Dear colleague,

For the energy-recovery linac of your EUV source, the coupler setting follows from one number, the peak detuning $\Delta f$. If beam loading cancels and wall loss is neglected, the generator power needed at peak detuning is least at

$$Q_L=\frac{f}{2\Delta f},\qquad P_{\min}=\frac{V^2}{(R/Q)}\,\frac{\Delta f}{f}.$$

Here is the derivation, followed by the effect of a finite wall loss and the numbers for your cavity.

## Premises and conventions

1. The generator runs at the fixed frequency $f$, with $\omega=2\pi f$. One cavity mode responds, linearly, and its resonance lies at $f+\delta(t)$. The tuner centres the detuning so that $|\delta(t)|\le\Delta f$, and the peak value $\Delta f>0$ is reached.
2. Vibration shifts the resonance frequency. It leaves the decay rates and the ratio of stored energy to squared voltage unchanged, and it exchanges no energy with the mode.
3. $V$ is the amplitude of the accelerating voltage: the largest energy gain per unit charge, transit time included. With stored energy $U$, the shunt impedance convention is
$$\frac{R}{Q}=\frac{V^2}{\omega U}.$$
4. Energy leaves the mode through the walls at the rate $\kappa_0U$ and through the coupler at the rate $\kappa_eU$. The quality factors are $Q_0=\omega/\kappa_0$, $Q_e=\omega/\kappa_e$ and $Q_L=\omega/\kappa$, with $\kappa=\kappa_0+\kappa_e$. Hence $1/Q_L=1/Q_0+1/Q_e$.
5. A circulator sends the wave returning from the cavity into a matched load. The generator power $P_g$ is therefore the power of the forward wave, whether or not the cavity absorbs it.
6. Feedback holds the cavity field constant in amplitude and phase.
7. The accelerated and decelerated beams have the same current and the same bunch shape, and their arrival phases differ by $\pi$. The beam acts on the mode through its current component at $f$.

## Step 1: the mode equation

Write the mode amplitude as $a(t)e^{i\omega t}$, normalised so that $|a|^2=U$. Let $s$ and $r$ be the amplitudes of the forward and returning waves, normalised so that $|s|^2=P_g$ and $|r|^2$ is the returning power. Linearity gives

$$\frac{da}{dt}=\left(2\pi i\,\delta-\frac{\kappa}{2}\right)a+g\,s+b,\qquad r=\rho\,s+\eta\,a,$$

where $b$ is the drive by the beam, and $g$, $\rho$ and $\eta$ are constants of the coupler.

Energy conservation fixes $g$. With the beam off, the mode equation gives

$$\frac{d|a|^2}{dt}=-\kappa|a|^2+g\,s\,a^*+g^*s^*a.$$

The stored energy also changes by forward power minus returning power minus wall loss:

$$\frac{d|a|^2}{dt}=|s|^2-|\rho s+\eta a|^2-\kappa_0|a|^2.$$

At any instant $a$ and $s$ can be chosen independently, so the two right-hand sides must agree term by term:

- The terms in $|s|^2$ give $|\rho|=1$.
- The terms in $|a|^2$ give $|\eta|^2=\kappa-\kappa_0=\kappa_e$.
- The mixed terms give $g=-\rho\,\eta^*$, hence $|g|^2=\kappa_e$.

The phase references of $s$ and $r$ are free. I choose them so that $g=\eta=\sqrt{\kappa_e}$, which makes $\rho=-1$.

## Step 2: the beam term vanishes

The drive $b$ is proportional to the complex amplitude of the beam current at $f$. If each beam contributes the magnitude $I_b$, and the accelerated one has phase $\varphi$, the sum is

$$I_b e^{i\varphi}+I_b e^{i(\varphi+\pi)}=I_b e^{i\varphi}(1-1)=0.$$

Both parts cancel: the one in phase with the voltage, which exchanges power, and the one in quadrature, which would act like a detuning. Thus $b=0$ for every $\varphi$.

## Step 3: power at a given detuning

The field is held constant, so $da/dt=0$ at every instant. The mode equation then prescribes the forward wave:

$$s(t)=\frac{\kappa/2-2\pi i\,\delta(t)}{\sqrt{\kappa_e}}\;a.$$

This holds however fast $\delta$ varies, because the constancy of $a$ was the premise. Taking the squared modulus,

$$P_g=\frac{U}{\kappa_e}\left[\frac{\kappa^2}{4}+(2\pi\delta)^2\right].$$

Insert $\kappa=\omega/Q_L$, $\kappa_e=\omega/Q_e$ and $2\pi\delta=\omega\,\delta/f$:

$$P_g=\frac{\omega U\,Q_e}{4}\left[\frac{1}{Q_L^2}+\left(\frac{2\delta}{f}\right)^2\right].$$

Now neglect wall loss, $1/Q_0\to0$, so that $Q_e=Q_L$. With $\omega U=V^2/(R/Q)$ this becomes

$$P_g=\frac{V^2}{4\,(R/Q)\,Q_L}\left[1+\left(\frac{2Q_L\,\delta}{f}\right)^2\right].$$

The power grows with $\delta^2$. The generator must therefore be able to deliver the value at $|\delta|=\Delta f$.

## Step 4: the optimum

Abbreviate $u=2\Delta f/f$. The peak power is

$$P_{\rm peak}(Q_L)=\frac{V^2}{4(R/Q)}\left[\frac{1}{Q_L}+u^2Q_L\right].$$

The first term falls with $Q_L$: a weaker coupling needs less forward power to hold a tuned cavity. The second term rises with $Q_L$: the narrower the resonance, the more forward power a given detuning adds to that of the tuned cavity. Completing the square gives

$$\frac{1}{Q_L}+u^2Q_L=u\left[\left(\frac{1}{\sqrt{uQ_L}}-\sqrt{uQ_L}\right)^2+2\right].$$

The square is never negative, and it vanishes at $Q_L=1/u$ and nowhere else. This is therefore the global minimum over all positive $Q_L$:

$$\boxed{Q_L=\frac{f}{2\Delta f},\qquad P_{\min}=\frac{V^2u}{2(R/Q)}=\frac{V^2\,\Delta f}{(R/Q)\,f}}$$

Since $V^2/(R/Q)=2\pi fU$, the same power can be written as

$$P_{\min}=2\pi\,\Delta f\,U.$$

If your cavity data use the circuit convention $(R/Q)_c=V^2/(2\omega U)$, then $R/Q=2(R/Q)_c$. The optimum $Q_L$ stays the same, and the power reads $P_{\min}=V^2\Delta f/[2(R/Q)_c f]$.

## What the optimum means at the control desk

**Bandwidth.** The half bandwidth of the loaded cavity is $f/(2Q_L)$. At the optimum it equals $\Delta f$. The forward wave then swings in phase by $\pi/4$ to either side of its tuned value, since the real and imaginary parts of $\kappa/2-2\pi i\delta$ are equal in magnitude at peak detuning.

**Power over time.** At the optimum $Q_L$, the power of Step 3 becomes

$$P_g(t)=\frac{P_{\min}}{2}\left[1+\frac{\delta(t)^2}{\Delta f^2}\right].$$

It is $P_{\min}/2$ on tune and $P_{\min}$ at peak detuning. For a sinusoidal vibration, $\delta^2$ averages to $\Delta f^2/2$, so the mean power is $3P_{\min}/4$.

**Where the power goes.** Without wall loss and with $b=0$, the constant stored energy requires $|r|^2=|s|^2$. All forward power ends in the circulator load. The generator pays for control of the field, while the decelerated beam pays for the accelerated one.

**A coupler set off the optimum.** For $Q_L=m\,f/(2\Delta f)$, with $m>0$, the peak power is

$$P_{\rm peak}=\frac{P_{\min}}{2}\left(m+\frac1m\right).$$

Doubling or halving $Q_L$ from the optimum raises it to $5P_{\min}/4$.

## Step 5: when wall loss may be neglected

Keep $Q_0$ finite and set $x=1/Q_e$, $y=1/Q_0$. The general formula of Step 3, at peak detuning, is

$$P_{\rm peak}=\frac{\omega U}{4x}\left[(x+y)^2+u^2\right]=\frac{\omega U}{4}\left[x+2y+\frac{y^2+u^2}{x}\right].$$

With $\beta=\sqrt{y^2+u^2}$, completing the square gives $x+\beta^2/x=(\sqrt x-\beta/\sqrt x)^2+2\beta$. The minimum lies at $x=\beta$, so

$$Q_L^\ast=\frac{1}{y+\sqrt{y^2+u^2}},\qquad P^\ast=\frac{\omega U}{2}\left[y+\sqrt{y^2+u^2}\right].$$

For $y\to0$ both return to the boxed result. The wall dissipation is $P_w=\omega U/Q_0=\omega U y$, and $P_{\min}=\omega Uu/2$. Because $u\le\sqrt{y^2+u^2}\le u+y$,

$$P_{\min}+\frac{P_w}{2}\le P^\ast\le P_{\min}+P_w.$$

The condition for neglecting wall loss in the generator power is thus $P_w\ll P_{\min}$, which is the same as $1/Q_0\ll\Delta f/f$.

## Your cavity

Take $f$ = 1.3 GHz and read the piezo specification as a peak detuning $\Delta f$ = 3 Hz. For the rest I use a model cavity with an assumed voltage $V$ = 15 MV, an assumed $R/Q$ = 1000 Ω in the convention above, and an assumed wall quality factor $Q_0$ = 10¹⁰. The powers below belong to this model.

The optimum loaded quality factor follows from the two given frequencies:

$Q_L=f/(2\Delta f)$ = 2.17 × 10⁸.

The stored energy is $U=V^2/[\omega(R/Q)]$ = 27.5 J, and the least peak generator power is

$P_{\min}=V^2\Delta f/[(R/Q)f]$ = 519 W.

On tune the generator delivers 260 W. Under a sinusoidal vibration that reaches the stated peak, it delivers 389 W on average.

The generator power at peak detuning is plotted here against $Q_L$, together with its two terms from Step 4, for $f$ = 1.3 GHz, $\Delta f$ = 3 Hz, $V$ = 15 MV and $R/Q$ = 1000 Ω, with wall loss neglected. The total is least where the falling tuned-cavity term crosses the rising detuning term, at $Q_L=f/(2\Delta f)$.

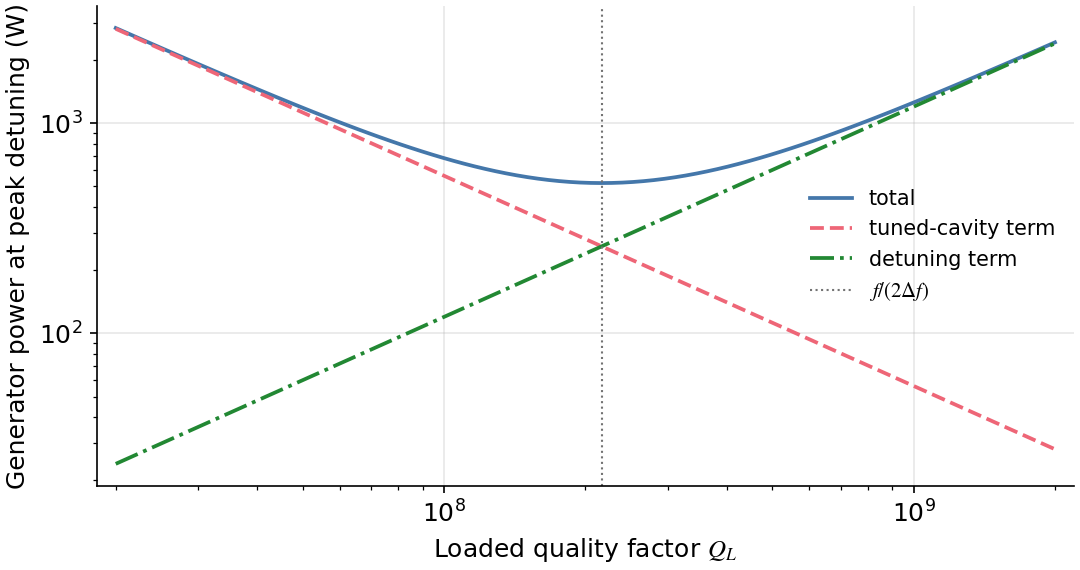

The model's wall dissipation is $P_w$ = 22.5 W. Step 5 then gives $Q_L^\ast$ = 2.12 × 10⁸ and $P^\ast$ = 531 W, which exceeds $P_{\min}$ by 2.2 percent. For this model, set the coupler to the boxed $Q_L$ and provide $P^\ast$ at the coupler as the peak forward power, before any margin for line losses and control: the difference between the two $Q_L$ values raises the required power by 0.024 percent of $P^\ast$.